Student: A field pushes a positive ion toward the negative end of a wire. How can the conduction electrons drive the same ion toward the positive end?

Lecturer: By handing it momentum when they scatter from it. We will count that momentum in steps, and you may object at each one. First the conventions. The elementary charge e is positive, and an electron carries −e. The uniform field points along x and has the component E, and a positive force points along +x. The electrons are free, with mass m, wave vector k and velocity v = ħk/m; plain v is the speed. The atom is treated as heavy and at rest, so scattering from it is elastic.

PROBLEM 1. FORCE OF A BEAM

Lecturer: A beam with n_b electrons per volume, all of speed v and moving in one direction, hits the atom. The differential cross-section dσ/dΩ depends on the scattering angle θ alone. Find the mean force.

Solution

Student: Before the collision the momentum along the beam is mv. Afterwards it is mv cos θ. The sideways parts average to zero, since all azimuths are equally likely. So the atom receives mv(1 − cos θ) along the beam.

Lecturer: And how many such collisions are there per unit time?

Student: The flux is n_b v, so n_b v (dσ/dΩ) dΩ electrons go into dΩ per unit time. Multiplying and integrating gives

  force = n_b m v² S,  S = ∫ (1 − cos θ) (dσ/dΩ) dΩ.

Lecturer: S is the transport cross-section, and the force points along the beam.

Student: Why may I not use the ordinary cross-section σ = ∫ (dσ/dΩ) dΩ? It counts every collision.

Lecturer: It counts them equally, but they do not transfer equal momentum. Take dσ/dΩ = A + B cos θ with 0 < B ≤ A, which favours forward directions. Then σ = 4πA, while

  S = 4π(A − B/3).

The forward preference lowers S and leaves σ unchanged. The force follows S.

PROBLEM 2. DO FULL STATES BLOCK THE FORCE?

Student: I object to using a beam at all. In a metal many final states are occupied, and the Pauli principle forbids scattering into them. Shouldn't that reduce the force?

Lecturer: Make that the second problem. Let f(k) be the occupation of a state, between 0 and 1, and let w(k,k′) be the rate for scattering from a filled k into an empty k′ of the same spin. Find the mean force with blocking included.

Solution

Lecturer: Each transition gives the atom the momentum ħ(k − k′). Its rate is w(k,k′) f(k) [1 − f(k′)]. For each spin the force is therefore

  Σ ħ(k − k′) w(k,k′) f(k) [1 − f(k′)],

summed over k and k′. Look at the part that contains the product f(k) f(k′).

Student: If I swap k and k′, the product stays the same and ħ(k − k′) changes sign. What does w do?

Lecturer: In our elastic scattering w depends on the common speed and on the angle between k and k′. The swap changes neither, so w(k,k′) = w(k′,k).

Student: Then the terms with f(k) f(k′) cancel in pairs, and what remains is

  Σ ħ(k − k′) w(k,k′) f(k).

That is the force without blocking.

Lecturer: So each occupied state acts like a small beam from Problem 1. Its force along x is proportional to m v v_x S, because the magnitude m v² S is multiplied by the direction cosine v_x/v. With two spins, the density of states in k space is 2/(2π)³ per volume, and

  F_w = ∫ [2 d³k/(2π)³] f(k) m v v_x S.

We take S to be the same for all electron energies that matter. This F_w is the wind force.

PROBLEM 3. WHAT THE FIELD DOES TO THE ELECTRONS

Lecturer: Without a field the occupation is the Fermi function f₀, which depends on the energy ε = ħ²k²/(2m) alone. What is F_w then?

Student: Zero, since v_x and −v_x are equally occupied. So we need the change of f.

Lecturer: Find it to first order in E. Let collisions throughout the metal restore f₀ at the rate 1/τ, with τ = L/v. The mean free path L is taken as independent of energy.

Solution

Student: The field changes k_x at the rate −eE/ħ. In a steady state that drift in k space balances the collisions:

  −(eE/ħ) ∂f/∂k_x = −(f − f₀)/τ.

To first order I may put f₀ on the left. With δf = f − f₀,

  δf = (eEτ/ħ) ∂f₀/∂k_x = [eEL/(ħv)] ∂f₀/∂k_x.

Lecturer: Check the sign before you trust it.

Student: The chain rule gives ∂f₀/∂k_x = ħ v_x ∂f₀/∂ε, and f₀ falls with energy. For E > 0, states with v_x > 0 lose electrons and states with v_x < 0 gain them. The electrons drift against the field, as their negative charge requires.

PROBLEM 4. THE WIND FORCE

Lecturer: Now put δf into the force integral of Problem 2 and express the answer through the electron density

  n = ∫ [2 d³k/(2π)³] f₀.

Solution

Student: The speed v in the force cancels the v in the denominator of δf:

  F_w = eELS ∫ [2 d³k/(2π)³] (m v_x/ħ) ∂f₀/∂k_x.

And m v_x/ħ is just k_x.

Lecturer: So integrate by parts over k_x. The boundary term vanishes because f₀ decays exponentially at large energy.

Student: The integral of k_x ∂f₀/∂k_x becomes minus the integral of f₀, which is −n. Hence

  F_w = −n e L S E.

But I know a shorter argument with a different answer. Let the drift speed be u. Then n u S electrons arrive per unit time, each with momentum m u, and the force is n m u² S. Since u is proportional to E, should the wind not be quadratic in the field?

Lecturer: Your count lets electrons arrive with the drift speed. They arrive with their full speed. Test the idea on two opposite beams, each of density n/2. One moves along +x with speed v + u, the other along −x with speed v − u, where 0 < u < v. Use Problem 1 for each.

Student: The net force is

  m S (n/2) [(v + u)² − (v − u)²] = 2 n m S v u.

It is linear in u. The two large forces cancel when u = 0, and a small drift unbalances them.

Lecturer: The factor 2 belongs to these two beams. For the electron gas, the integral over all directions has settled the factor.

Student: Then I object to the temperature. At 500 K the Fermi edge is smeared. Did you quietly assume a sharp one?

Lecturer: Look for the place where a sharp edge was used.

Student: The integration by parts used the full f₀. There is none.

Lecturer: With L and S independent of energy, thermal smearing at fixed n leaves F_w unchanged. Temperature can still enter through the value of L, and we shall let it do so below.

PROBLEM 5. THE EFFECTIVE CHARGE

Lecturer: The field also acts on the atom directly. Write that force as e Z_d E, which defines the direct valence Z_d. Find the total force in the form e Z* E, and test the result on a neutral metal.

Solution

Student: Adding the two forces gives

  e Z* E = e Z_d E − n e L S E,

so

  Z* = Z_d − n L S.

The product n L S is a pure number: one over volume, times length, times area.

Lecturer: Read it as a count. It is the number of conduction electrons in a cylinder of length L and cross-section S. When that number exceeds Z_d, the effective charge is negative.

Student: That picture is neat, but it doesn't convince me of the factor. Why not half a mean free path?

Lecturer: Then use momentum conservation. Suppose that N identical atoms per volume, scattering independently, provide all the scattering in the metal. What is L?

Student: By Problem 1, with the roles reversed, an electron loses forward momentum to the atoms at the mean rate N m v² S. Dividing by its momentum mv gives 1/τ = N v S. Therefore L = vτ = 1/(N S).

Lecturer: Now find the wind force on all atoms in a unit volume.

Student: It is −N n e L S E = −n e E. That is the force of the field on the electrons in that volume. In the steady state they pass all of it on to the atoms. Half a mean free path would lose half of the momentum.

Lecturer: One more step. Let the atoms carry direct charges that neutralize the electrons, so N Z_d = n.

Student: Then n L S = n/N = Z_d, and Z* = 0. The field exerts no net force on the neutral metal.

Lecturer: An atom feels a net force when its S differs from the value that balances its own Z_d. An atom on its way into a vacancy can be in that position.

PROBLEM 6. AN ATOM AT A VACANCY SADDLE POINT AT 500 K

Lecturer: Take a model metal line at 500 K with a field of 400 V/m along +x. One atom has left its site and stands at the saddle point on its way into a neighbouring vacancy. The parameters of the model are assumed:

  atoms per volume: 60 nm⁻³
  conduction electrons per atom: 3
  direct valence Z_d: 3
  mean free path at 300 K: 18 nm
  transport cross-section at the saddle point: 0.01 nm²

We also assume that L is inversely proportional to the absolute temperature and that n and S do not change with it. Find Z* and the force. Then find the value of S at which the force would change direction.

Student: Before I calculate, whose cross-section is this? The atom at the saddle point has open space on both sides, and its neighbours scatter electrons too.

Lecturer: In this model S describes the momentum handed to the moving atom in the saddle configuration. Momentum taken up by the neighbours is not included. We also keep the premise that the scattering depends on θ alone. At another point of the path the surroundings differ, so S has to be specified anew there.

Solution

Student: The electron density is the atomic density times the number of conduction electrons per atom:

  n = 180 nm⁻³.

The mean free path at 500 K is

  L = 18 nm × 300/500 = 10.8 nm.

The wind term is

  n L S = 19.4,

and the effective charge is

  Z* = 3 − 19.4 = −16.4.

Lecturer: And the force?

Student: With its sign,

  F = e Z* E = −1.05 × 10⁻¹⁵ N.

It points against the field, toward the positive end of the line. In this model the wind wins.

Lecturer: By what ratio?

Student: The wind force is 6.48 times the direct force in magnitude.

But the result troubles me. A hotter metal has more collisions. Shouldn't heating strengthen the wind?

Lecturer: Ask who receives the momentum. The added collisions are with the vibrating host. They shorten L and weaken the disturbance δf that the field maintains. Our atom has kept its S, so at fixed field it receives less momentum. Compare with 300 K.

Student: There I find Z* = −29.4. At 500 K it is −16.4, so at the same field heating reduces the magnitude. The wind term itself falls by the factor 300/500, the same factor as L.

Lecturer: Now the reversal.

Student: The force vanishes when n L S = Z_d. The critical cross-section is

  S_c = Z_d/(n L) = 0.00154 nm².

The assumed S is larger than S_c, hence the negative sign of Z*. Below S_c the atom would move with the field.

Z* is plotted here against S, from zero up to the assumed 0.01 nm², at 500 K and 300 K, with n and Z_d = 3 held fixed. Both lines start at Z_d and fall through zero, where the force changes direction. The line for 300 K is steeper, so it crosses zero at a smaller S.

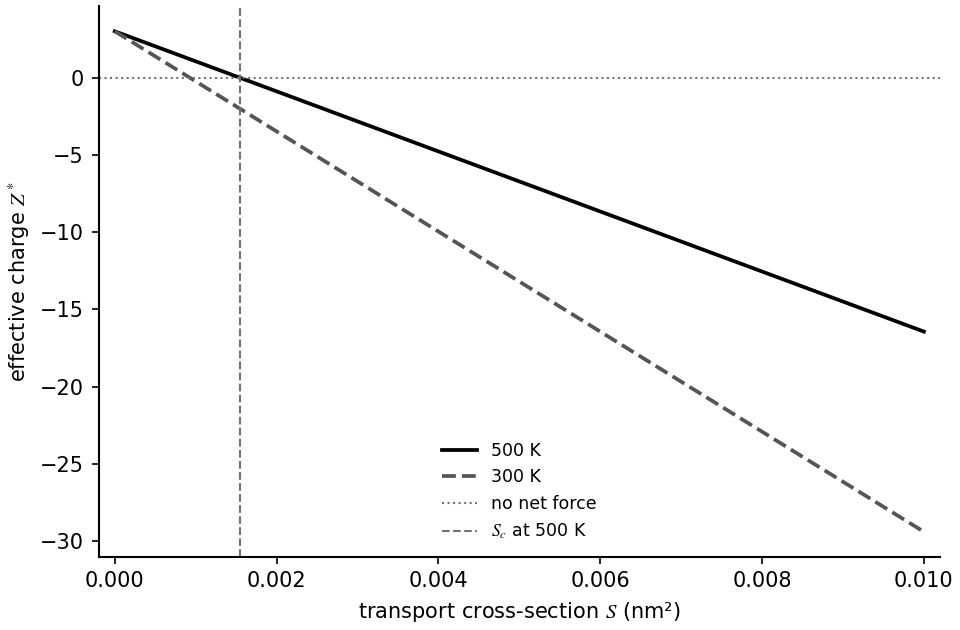

Lecturer: You have one objection left, I think.

Student: Yes, the direct valence. You assumed Z_d = 3. What if the electrons around the ion screen part of the direct force, or all of it?

Lecturer: Put in the other end of the range, Z_d = 0.

Student: Then Z* = −n L S = −19.4. Since Z* is linear in Z_d, every direct valence between 0 and 3 gives a value between −19.4 and −16.4. All of them are negative.

Lecturer: So within this model the direction of the force is settled for that whole range of Z_d, while its magnitude depends on the choice. The premises behind both statements are free electrons, a response linear in E, elastic scattering that depends on θ alone, and values of L and S that do not depend on the electron energy.